# Where the anharmonic series stops improving

**Conventions.** One classical coordinate $x$ moves in $V=\tfrac12Kx^2+bx^4$ with $K>0$, $b>0$, at temperature $T$. A plain $K$ is the stiffness; $K_\nu$ with an index is the modified Bessel function. "$N$ terms" means the powers $g^0$ to $g^{N-1}$, so the first omitted power is $g^N$. By convention $(-1)!!=1$.

## Problem 1. Which parameter is small?

Reduce the configuration integral to one dimensionless parameter.

**Solution.** Put $x=\sqrt{k_BT/K}\,y$. Then $V/k_BT=\tfrac12y^2+gy^4$ and

$$\int e^{-V/k_BT}dx=\sqrt{\frac{k_BT}{K}}\;Z(g),\qquad Z(g)=\int_{-\infty}^{\infty}e^{-y^2/2-gy^4}dy,\qquad g=\frac{b\,k_BT}{K^2}.$$

The harmonic value is $Z(0)=\sqrt{2\pi}$. Write $\hat Z=Z/\sqrt{2\pi}$. The momentum integral does not contain $b$, so the anharmonic free energy is $\Delta F=-k_BT\ln\hat Z$.

*Margin: $K$ enters squared. Halving the stiffness at fixed $b$ and $T$ multiplies $g$ by four.*

## Problem 2. Why is the radius of convergence zero?

Find the series of $\hat Z$ and its radius of convergence.

**Solution.** For $u\ge0$, Taylor's theorem gives

$$\Big|e^{-u}-\sum_{n<N}\frac{(-u)^n}{n!}\Big|\le\frac{u^N}{N!}.$$

Set $u=gy^4$ and integrate with the Gaussian moments $\int y^{4n}e^{-y^2/2}dy=\sqrt{2\pi}\,(4n-1)!!$. For every fixed $N$,

$$\hat Z=\sum_{n<N}(-1)^nt_n+O(g^N),\qquad t_n=\frac{(4n-1)!!}{n!}\,g^n=\frac{4^n\,\Gamma(2n+\frac12)}{\sqrt\pi\,n!}\,g^n.$$

The ratio of successive terms is

$$\rho_n=\frac{t_{n+1}}{t_n}=g\,\frac{(4n+1)(4n+3)}{n+1}=g\Big(16n+\frac{3}{n+1}\Big).$$

Its modulus grows without bound for every $g\neq0$, real or complex. The radius of convergence is therefore zero.

*Margin: the error bound holds at fixed $N$ as $g\to0$. It does not permit $N\to\infty$ at fixed $g$.*

## Problem 3. What does the series represent?

Express $Z(g)$ through a Bessel function.

**Solution.** Substitute $y=\sinh(t/4)/\sqrt{2g}$. With $S=\sinh(t/4)$,

$$\frac{y^2}{2}+gy^4=\frac{S^2(1+S^2)}{4g}=\frac{\cosh t-1}{32g},\qquad dy=\frac{\cosh(t/4)}{4\sqrt{2g}}\,dt.$$

The integrand is even, and $K_\nu(z)=\int_0^\infty e^{-z\cosh t}\cosh(\nu t)\,dt$ for $z>0$. Hence

$$Z(g)=\frac{1}{\sqrt{8g}}\;e^{1/(32g)}\,K_{1/4}\!\Big(\frac1{32g}\Big).$$

## Problem 4. How large is the remainder?

The bound $r_N\le t_N$ on the error $r_N$ after $N$ terms does not locate the best $N$. Find a two-sided bound.

**Solution.** For $\nu>-\tfrac12$ and $z>0$, a standard representation is

$$K_\nu(z)=\sqrt{\frac{\pi}{2z}}\,\frac{e^{-z}}{\Gamma(\nu+\frac12)}\int_0^\infty e^{-s}s^{\nu-1/2}\Big(1+\frac{s}{2z}\Big)^{\nu-1/2}ds.$$

Since $K_{1/4}=K_{-1/4}$, take $\nu=-\tfrac14$ and $z=1/(32g)$:

$$\hat Z=\frac1{\Gamma(\frac14)}\int_0^\infty e^{-s}s^{-3/4}(1+16gs)^{-3/4}ds.$$

Next, $\int_0^\infty w^2dw/(1+w^4)=\pi/(2\sqrt2)$. Rescaling $w$ gives, for $q\ge0$,

$$(1+q)^{-3/4}=\frac{2\sqrt2}{\pi}\int_0^\infty\frac{w^2\,dw}{1+(1+q)w^4}=\frac{2\sqrt2}{\pi}\int_0^\infty\frac{w^2}{1+w^4}\,\frac{dw}{1+\tau},\qquad \tau=\frac{q\,w^4}{1+w^4}.$$

With $q=16gs$ this reads $\hat Z=\langle 1/(1+\tau)\rangle$, an average over positive, normalised weights in $s$ and $w$. The finite geometric sum then gives

$$\hat Z=\sum_{n<N}(-1)^n\langle\tau^n\rangle+(-1)^Nr_N,\qquad r_N=\Big\langle\frac{\tau^N}{1+\tau}\Big\rangle>0.$$

Here $\langle\tau^n\rangle\propto g^n$ and $r_N\le\langle\tau^N\rangle$. Coefficients of an asymptotic power series are unique, so $\langle\tau^n\rangle=t_n$. Two relations follow:

$$r_N+r_{N+1}=t_N,\qquad r_{N-1}-2r_N+r_{N+1}=\Big\langle\frac{\tau^{N-1}(1-\tau)^2}{1+\tau}\Big\rangle>0.$$

Adding the first relation at $N-1$ and at $N$, and using the second, gives $4r_N<t_{N-1}+t_N$ for $N\ge1$. Inserting this bound for $r_{N+1}$ into $r_N=t_N-r_{N+1}$ gives the lower side:

$$\frac{3t_N-t_{N+1}}4<r_N<\frac{t_{N-1}+t_N}4 .$$

*Margin: the remainder alternates in sign, so consecutive partial sums bracket $\hat Z$.*

## Problem 5. Where should the sum stop?

Take $0<g<\tfrac13$ and find the $N$ with the smallest error.

**Solution.** The ratio $\rho_n$ increases with $n$, and $\rho_0=3g<1$. Let $m$ be the first integer with $\rho_m\ge1$; then $t_m$ is a smallest term.

- For $1\le N\le m$, $t_N<t_{N-1}$. The upper bound gives $r_N<t_{N-1}/2$, so $r_{N-1}=t_{N-1}-r_N>r_N$. The error falls up to $N=m$.
- For $N\ge m+1$, $t_{N-1}\le t_N$. The upper bound gives $r_N<t_N/2$, so $r_{N+1}=t_N-r_N>r_N$. The error rises from $N=m+1$ on.

The best $N$ is thus $m$ or $m+1$: stop just before the smallest term or just after it. To locate $m$, solve $\rho_n=1$ for real $n$:

$$n_*=\frac{1}{16g}-\frac{3}{16(n_*+1)}=\frac{1-16g+\sqrt{1+32g+64g^2}}{32g},\qquad m=\lceil n_*\rceil .$$

Since $n_*>0$, $m$ lies between $1/(16g)-\tfrac3{16}$ and $1/(16g)+1$.

## Problem 6. What error is left?

Find the smallest error as $g\to0$.

**Solution.** Stirling's formula gives, for large $n$,

$$t_n\simeq\frac{1}{\sqrt{\pi n}}\Big(\frac{16ng}{e}\Big)^n .$$

Let $N=m$ or $m+1$, and write $N=1/(16g)+\delta$ with $\delta$ bounded. Then $(16gN)^N=(1+16g\delta)^N\simeq e^{\delta}$, which cancels the $\delta$ in $e^{-N}$. Hence $t_N\simeq4\sqrt{g/\pi}\,e^{-1/(16g)}$. Neighbouring terms have ratio tending to 1, so both bounds of Problem 4 tend to $t_N/2$:

$$r_N\simeq2\sqrt{\frac g\pi}\;e^{-1/(16g)},\qquad |\delta Z|=\sqrt{2\pi}\,r_N\simeq2\sqrt{2g}\;e^{-1/(16g)} .$$

*Margin: the exponential carries a prefactor $\sqrt g$. Half of the first omitted term is the leading error, not the whole term.*

## Problem 7. A soft tilt coordinate in SrTiO₃

Model an octahedral tilt in cubic SrTiO₃ at 110 K as one independent classical coordinate $x$, the sideways displacement of an oxygen ion. Assume $b=$ 1 eV/Å⁴ and compare two assumed stiffnesses, 1 and 0.5 eV/Å². How far is the series worth summing?

**Solution.** In the ideal cubic cell the Ti–O distance is $a/2$, so a small tilt angle is $\varphi=2x/a$. The model uses the compiled room-temperature value $a=$ 3.905 Å (Zhang 2017). With $\varphi$ as coordinate, $K$ becomes $Ka^2/4$ and $b$ becomes $ba^4/16$. The factors cancel in $g$, so $a$ sets the angle scale but not the truncation order. The harmonic root-mean-square tilt is $(2/a)\sqrt{k_BT/K}$.

| Quantity | Stiffer | Softer |
|---|---|---|
| $g$ | 0.00948 | 0.0379 |
| $1/(16g)$ | 6.59 | 1.65 |
| index $m$ of smallest term | 7 | 2 |
| harmonic rms tilt (degrees) | 2.86 | 4.04 |
| error $r_m$ | 1.46 × 10⁻⁴ | 0.0379 |
| error $r_{m+1}$ | 1.45 × 10⁻⁴ | 0.0375 |
| $2\sqrt{g/\pi}\,e^{-1/(16g)}$ | 1.50 × 10⁻⁴ | 0.0423 |
| $\Delta F$ from the Bessel form (meV) | 0.238 | 0.747 |
| $\Delta F$ from $m$ terms (meV) | 0.236 | 1.14 |
| $\Delta F$ from $m+1$ terms (meV) | 0.239 | 0.370 |

The smallest error in $\hat Z$ is 0.015 percent of the harmonic value for the stiffer spring and 3.8 percent for the softer one. By Problem 5, no other number of terms does better. Halving $K$ divides $1/(16g)$ by four: softening brings the best stopping point to lower order and raises the error left there. In this model the Bessel form supplies the free energy that the partial sums can merely bracket.

Softening moves the best stopping point to lower order, as the errors $r_N$ after 2, 3, 5 and 8 terms show when plotted against $g$ with the small-$g$ form of the smallest error. Vertical lines mark the two springs at 110 K and $b=$ 1 eV/Å⁴. Of these four sums, the one with 8 terms has the smallest error for the stiffer spring and the largest for the softer one.

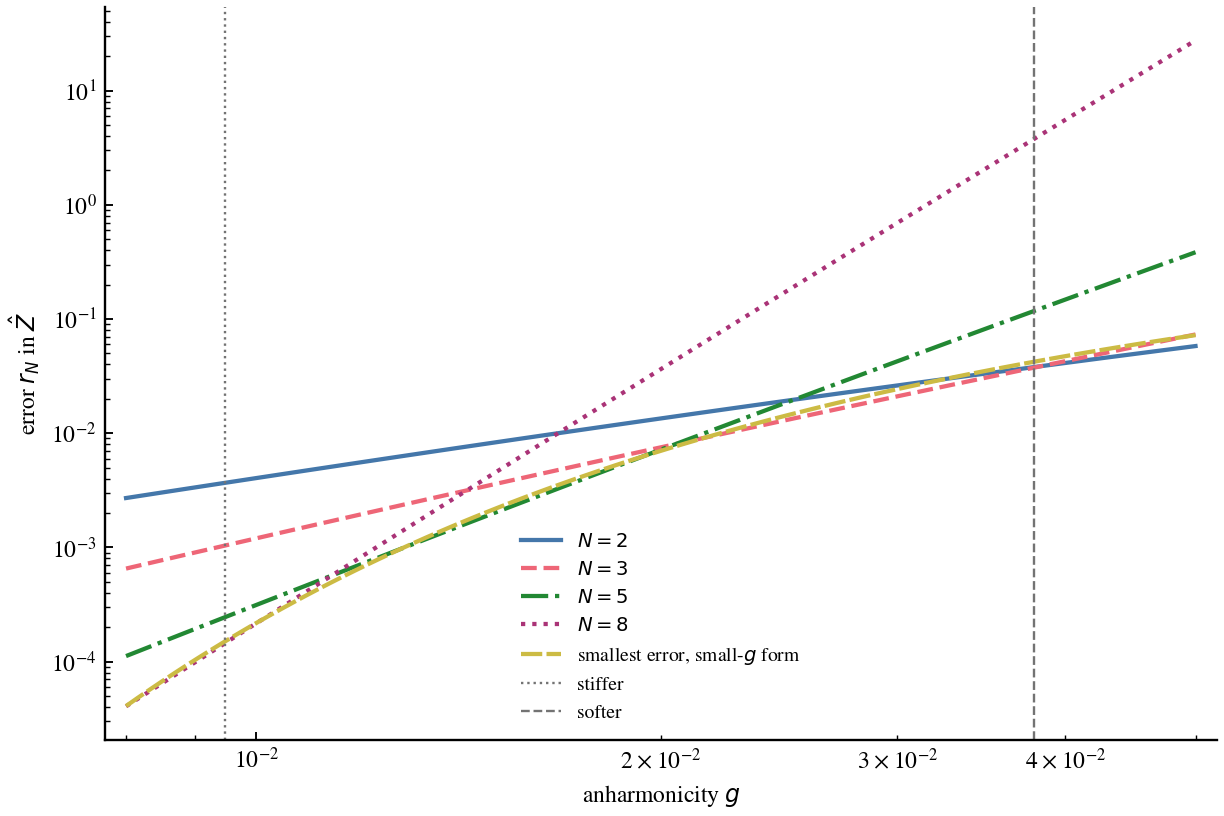

